# The late start at the centre of a stripe

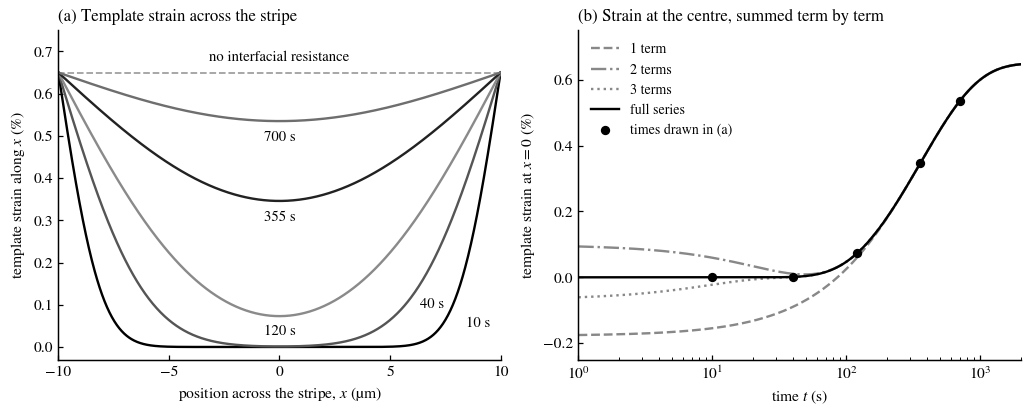

Take a short segment of a crystalline template, 20 nm thick, at the exact middle of a stripe 20 µm wide. Above it is a film of equal thickness whose natural lattice is 1% larger. Below it is a 200 nm viscous layer on a rigid handle. The film is compressed and pushes outward. If the template could follow freely, it would stretch across the stripe by the strain on the dashed line in panel (a), which we call $g_0$. The curves come from a continuum model with round elastic constants, in which the stack stays flat, forms no dislocations and does not stretch along the stripe's length.

By symmetry, our segment never travels. Its two ends can only move apart, and the question is when they begin to do so.

## Waiting for curvature

Inside the stripe, the film pushes equally on both sides of every segment. Only at the free edges is there nothing to push against, so motion starts there. The viscous layer resists with a traction proportional to velocity, and balancing that drag against the stack's elastic force gives a diffusion equation for the template strain $g(x,t)$:

$$
\frac{\partial g}{\partial t}=D\,\frac{\partial^2 g}{\partial x^2},
\qquad D=1.14\times10^{-13}\ \mathrm{m^2/s}.
$$

The rate at which a segment stretches is therefore set by the curvature of the profile at its position. Follow the line $x=0$ upward through panel (a). On the 10 s curve the segment sits on a broad, flat floor: no curvature, no stretching. By 40 s the floor has narrowed but still reaches the middle. On the 120 s curve it has gone. The profile is now a bowl with our segment at the bottom, and the upward curvature there means that its strain is rising.

From then on the profile keeps nearly the same form, an inverted cosine arch that becomes shallower. The depth of the arch at the centre is the strain still missing, $g_0-g$. At 355 s the curve's minimum lies near 0.345%, and at 700 s near 0.535%, so the missing strain falls from 0.305% to 0.115%. If the decay is exponential, its time constant is

$$
\frac{700-355}{\ln(0.305/0.115)}\ \mathrm{s}\approx 350\ \mathrm{s}.
$$

This agrees with the slowest decay time of the diffusion equation, $t_1=4L^2/(\pi^2D)=355$ s, where $L=10$ µm is the half-width.

## Reading the delay from a wrong curve

Panel (b) follows the same segment continuously. The solid curve is the full solution, a sum of cosine modes. The dashed curve keeps only the slowest mode:

$$
g(0,t)\approx g_0\left(1-\frac{4}{\pi}\,e^{-t/t_1}\right).
$$

At early times this gives a negative strain, as if the segment were being squeezed. No such squeezing occurs. The missing strain starts as a box of height $g_0$, while the cosine arch that best represents it is taller than the box by the factor $4/\pi$. The higher modes trim the excess. They alternate in sign at the centre, which is why the two-term curve starts above the solid line and the three-term curve below it. They also die quickly: the second mode decays nine times faster than the first, and the third twenty-five times faster.

The dashed curve nevertheless contains a useful time. Find where it crosses zero strain and call that time $t_d$. Since the missing strain in the one-mode formula equals $g_0$ at that moment, the formula can be rewritten as

$$
g(0,t)\approx g_0\left[1-e^{-(t-t_d)/t_1}\right],
\qquad t_d=t_1\ln\frac{4}{\pi}\approx0.24\,t_1 .
$$

Your reading of the crossing, divided by 355 s, should reproduce the 0.24. Once the dashed and solid curves have merged, the segment behaves exactly as if it had done nothing until $t_d$ and then relaxed as a simple exponential. The entire history of strain working its way in from the edges survives as one number, a late start.

The real start is softer than this. At $t_d$ the solid curve has already left zero, but only by about a twentieth of $g_0$. The delay also explains why, at $t=t_1$, the segment has reached 53% of its final strain instead of the 63% expected of an exponential that starts at once.

Both $t_d$ and $t_1$ grow as $L^2$, while $g_0$ does not depend on $L$. The solid curve therefore serves other widths too, once time is rescaled. Suppose the viscous layer is allowed to flow for 100 s and then frozen. For the stripe drawn, read the solid curve at 100 s. For a stripe half as wide, read the same curve at 400 s. The second strain is about eight times the first, because the wide stripe has spent most of its 100 s waiting.

The rescaling holds only while the stack remains flat. For these layers, wrinkles about 1 µm long grow on a time of order $10^3$ s, so the last part of the solid curve, where it levels off towards $g_0$, may be overtaken by buckling.